# Bit-line leakage in a hot NOR sector: which way does it move?

**Question.** A NOR sector in an engine controller has 1024 rows and sits at 398 K. One cell on a bit line is selected; the others have their gates at 0 V and leak. I change one condition at a time: the number of rows, the mean threshold, the threshold spread, the temperature, and the treatment of the low-threshold tail. Then I change two together. In which direction does the mean bit-line leakage move, and by what factor?

## The model and the result I work from

Sources and bodies are grounded, and every cell on the bit line sees the same fixed drain bias. An unselected cell with threshold $V_T>0$ carries the subthreshold current

$$I(V_T)=I_0\,e^{-V_T/v},\qquad v=\frac{nkT}{q}.$$

Here $I_0$ is the current at which gate voltage equals threshold, $q>0$ is the elementary charge and $n$ is the slope factor. I take $I_0$ and $n$ to be the same for all cells and independent of temperature. The thresholds are Gaussian with mean $m$ and standard deviation $s$.

My model sector has these assumed parameters: $n$ = 1.5, $I_0$ = 10⁻⁶ A, $m$ = 1.0 V and $s$ = 0.12 V. All leakages below are therefore the model's.

To average over the distribution I complete the square:

$$-\frac{(V_T-m)^2}{2s^2}-\frac{V_T}{v}=-\frac{(V_T-V^*)^2}{2s^2}-\frac{m}{v}+\frac{s^2}{2v^2},\qquad V^*=m-\frac{s^2}{v}.$$

The remaining Gaussian integrates to one after normalisation. With $N$ unselected cells the mean leakage is

$$L=N I_0\exp\!\left(-\frac{m}{v}+\frac{s^2}{2v^2}\right).$$

The mean of a sum is the sum of the means, so this step needs no independence between cells.

The square also shows where the leakage comes from. Weighted by current, the thresholds are again Gaussian with deviation $s$, but centred on $V^*$ instead of $m$. I call $V^*$ the dominant threshold.

The integral ran over all $V_T$, including negative values, where a cell is above threshold at zero gate voltage. The share of $L$ from that region is

$$\varphi=\tfrac12\,\mathrm{erfc}\!\left(\frac{V^*}{s\sqrt2}\right).$$

I assume that the current of such a cell lies between zero and the exponential law. The model's mean then lies between $(1-\varphi)L$ and $L$. A positive $V^*$ is not enough by itself to make $\varphi$ small: at $V^*=0$ the share is one half. I need $V^*$ to be several $s$ above zero.

**Starting values.** $N$ = 1023, $v$ = 0.0514 V, $V^*$ = 0.720 V and $L$ = 5.62 × 10⁻¹¹ A. The share $\varphi$ is 9.82 × 10⁻¹⁰.

For the responses I write $x=1/v$, so that

$$\ln L=\ln(NI_0)-mx+\tfrac12 s^2x^2.$$

## More rows

*Change:* 2048 rows, same distribution.

*Reasoning.* Leakage rises in proportion to the number of unselected cells. Doubling the rows slightly more than doubles that number, because one selected cell is subtracted both times.

*Calculation.* The factor is $N'/N$ = 2.0010.

## A higher mean threshold

*Change:* the whole distribution moves up by 0.05 V.

*Reasoning.* Every cell's current falls by the same factor, so the mean must fall by that factor too. The spread plays no part. The shift is close to one $v$, so I expect a factor near $1/e$.

*Calculation.* $e^{-\Delta m/v}$ = 0.378.

## A wider distribution

*Change:* $s$ goes to 0.15 V at fixed $m$.

*Reasoning.* As many cells move down as up, but the exponential gives more to the cells that move down than it takes from those that move up. Leakage rises. For the size I use the slope $\partial\ln L/\partial s=s/v^2$ at the starting point, which predicts a factor of 3.90. Since $\ln L$ is quadratic in $s$ and curves upward, this estimate is a lower bound.

*Calculation.*

$$\frac{L'}{L}=\exp\!\left(\frac{s'^2-s^2}{2v^2}\right),$$

which gives 4.62. To cancel the rise I would have to lift the mean by $(s'^2-s^2)/(2v)$ = 0.0787 V.

## A cooler sector

*Change:* 348 K, with $m$ and $s$ held fixed.

*Reasoning.* Cooling increases $x$, and

$$\frac{\partial\ln L}{\partial x}=-(m-s^2x)=-V^*.$$

Leakage therefore falls while $V^*$ is positive. The voltage that sets the rate is $V^*$, not $m$: the cells that carry the leakage have lower thresholds than the average cell, and their currents respond less to temperature. In terms of an apparent activation energy,

$$E_a=-\frac{\partial\ln L}{\partial(1/kT)}=\frac{qV^*}{n},$$

which is 0.480 eV at the starting point. A cell at the mean threshold would have $qm/n$ = 0.667 eV.

The starting slope predicts a factor $e^{-V^*\Delta x}$ = 0.134. Again $\ln L$ curves upward, now in $x$, so the true factor must be larger than this.

*Calculation.* The finite change is

$$\ln\frac{L'}{L}=-(x'-x)\left[m-\tfrac12 s^2(x+x')\right],$$

and the factor is 0.142. Had I used the mean cell alone, I would have found 0.0612 and promised too large a reduction.

## Cooling with threshold drift

*Change:* the same cooling, but now the mean threshold rises as the temperature falls, by an assumed 0.001 V/K.

*Reasoning.* The drift lifts $m$ by 0.0500 V, the same shift as in the second change. It lowers the leakage further. It also acts more strongly than it did in the hot sector, because the shift is now divided by the smaller, cold $v'$.

*Calculation.* The drift contributes $e^{-\Delta m/v'}$ = 0.329, against 0.378 for the same shift in the hot sector. Cooling and drift together give a factor of 0.0466.

## Repairing the tail

*Change:* back at 398 K, every cell with a threshold below $V_c=m-2s$ is reprogrammed to exactly $m$. The other cells stay as they are.

*Reasoning.* Few cells are touched, which tempts me to predict a small effect. But the current-weighted distribution is centred on $V^*$, which lies $s/v$ deviations below the mean. Here $s/v$ = 2.33, more than two, so $V^*$ lies below $V_c$. More than half of the original leakage comes from the cells I repair. The untouched cells retain less than half.

Which cells carry the leakage that the repair is meant to remove? The plot shows the threshold distribution before the repair, once by number of cells and once weighted by current, each normalised to unit area, for $m$ = 1.0 V, $s$ = 0.12 V and 398 K. Only a thin tail of the cells lies to the left of $V_c$, but the peak of the current-weighted curve lies there, and with it more than half of that curve's area.

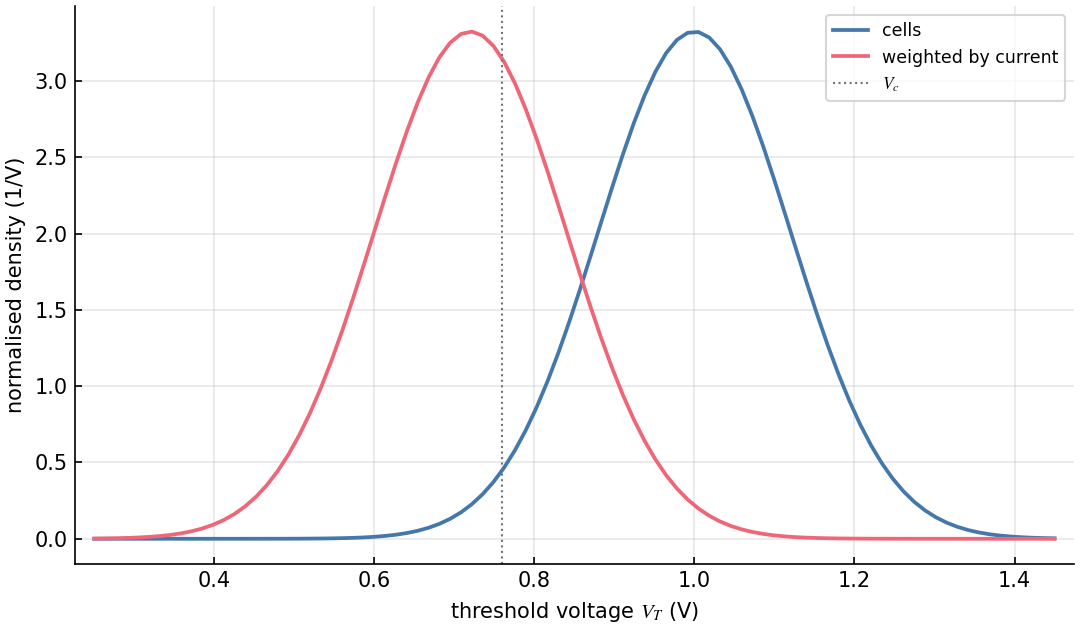

*Calculation.* The untouched cells keep the part of the weighted Gaussian above $V_c$. The repaired cells each leak $I_0e^{-m/v}$. Dividing by the original mean gives

$$\frac{L'}{L}=\tfrac12\,\mathrm{erfc}\!\left(\frac{V_c-V^*}{s\sqrt2}\right)+\tfrac12\,e^{-s^2/(2v^2)}\,\mathrm{erfc}(\sqrt2).$$

The factor is 0.371, although the repair touches on average 2.28 % of the cells.

## Wider and cooler together

*Change:* $s$ = 0.15 V and 348 K at once, with $m$ fixed and no drift.

*Reasoning.* The quick prediction multiplies the two separate factors, 4.62 and 0.142. Their product is 0.654, a net fall. I don't trust it, because the spread term $s^2x^2/2$ contains both changed quantities: widening costs more in a cold sector than in a hot one. The true factor must exceed the product. To settle the sign I compare the two terms of $\ln L$. The term $mx$ grows by 2.79, which lowers the leakage. The spread term grows from 2.72 to 5.56, which raises it by slightly more. The net effect is a small rise.

*Calculation.*

$$\frac{L'}{L}=\exp\!\left[-m(x'-x)+\tfrac12\left(s'^2x'^2-s^2x^2\right)\right],$$

which gives 1.05. The cooling has not paid for the widening. At the lower temperature, widening alone multiplies the leakage by 7.40, compared with 4.62 at the higher one.

## Checking the premise, and collecting the answers

The share $\varphi$ depends on $V^*/s=m/s-s/v$. This ratio is smallest for small $m$, large $s$ and small $v$. Among the Gaussian cases above, the wider and cooler sector combines all three, so it has the largest share: $\varphi$ = 4.31 × 10⁻⁴. Even after I reduce its mean by that share, the net rise remains. After the tail repair no cell has a negative threshold, since $V_c$ = 0.760 V.

| Change | Direction | Factor | Mean leakage (A) |
|---|---|---|---|
| None | – | 1 | 5.62 × 10⁻¹¹ |
| More rows | up | 2.00 | 1.12 × 10⁻¹⁰ |
| Higher mean | down | 0.378 | 2.13 × 10⁻¹¹ |
| Wider spread | up | 4.62 | 2.59 × 10⁻¹⁰ |
| Cooler | down | 0.142 | 7.95 × 10⁻¹² |
| Cooler, with drift | down | 0.0466 | 2.62 × 10⁻¹² |
| Tail repaired | down | 0.371 | 2.09 × 10⁻¹¹ |
| Wider and cooler | up | 1.05 | 5.89 × 10⁻¹¹ |

These factors apply to the average over many bit lines. For a single bit line I need the scatter as well. If the cells are independent and the exponential law is extended to all $V_T$, the second moment of the cell current gives

$$\frac{\sigma_L}{L}=\sqrt{\frac{e^{s^2/v^2}-1}{N}},$$

which is 0.474 in the starting sector. A single reading that differs from $L$ by this fraction is one standard deviation away, so it does not by itself show that $m$, $s$ or $T$ has changed.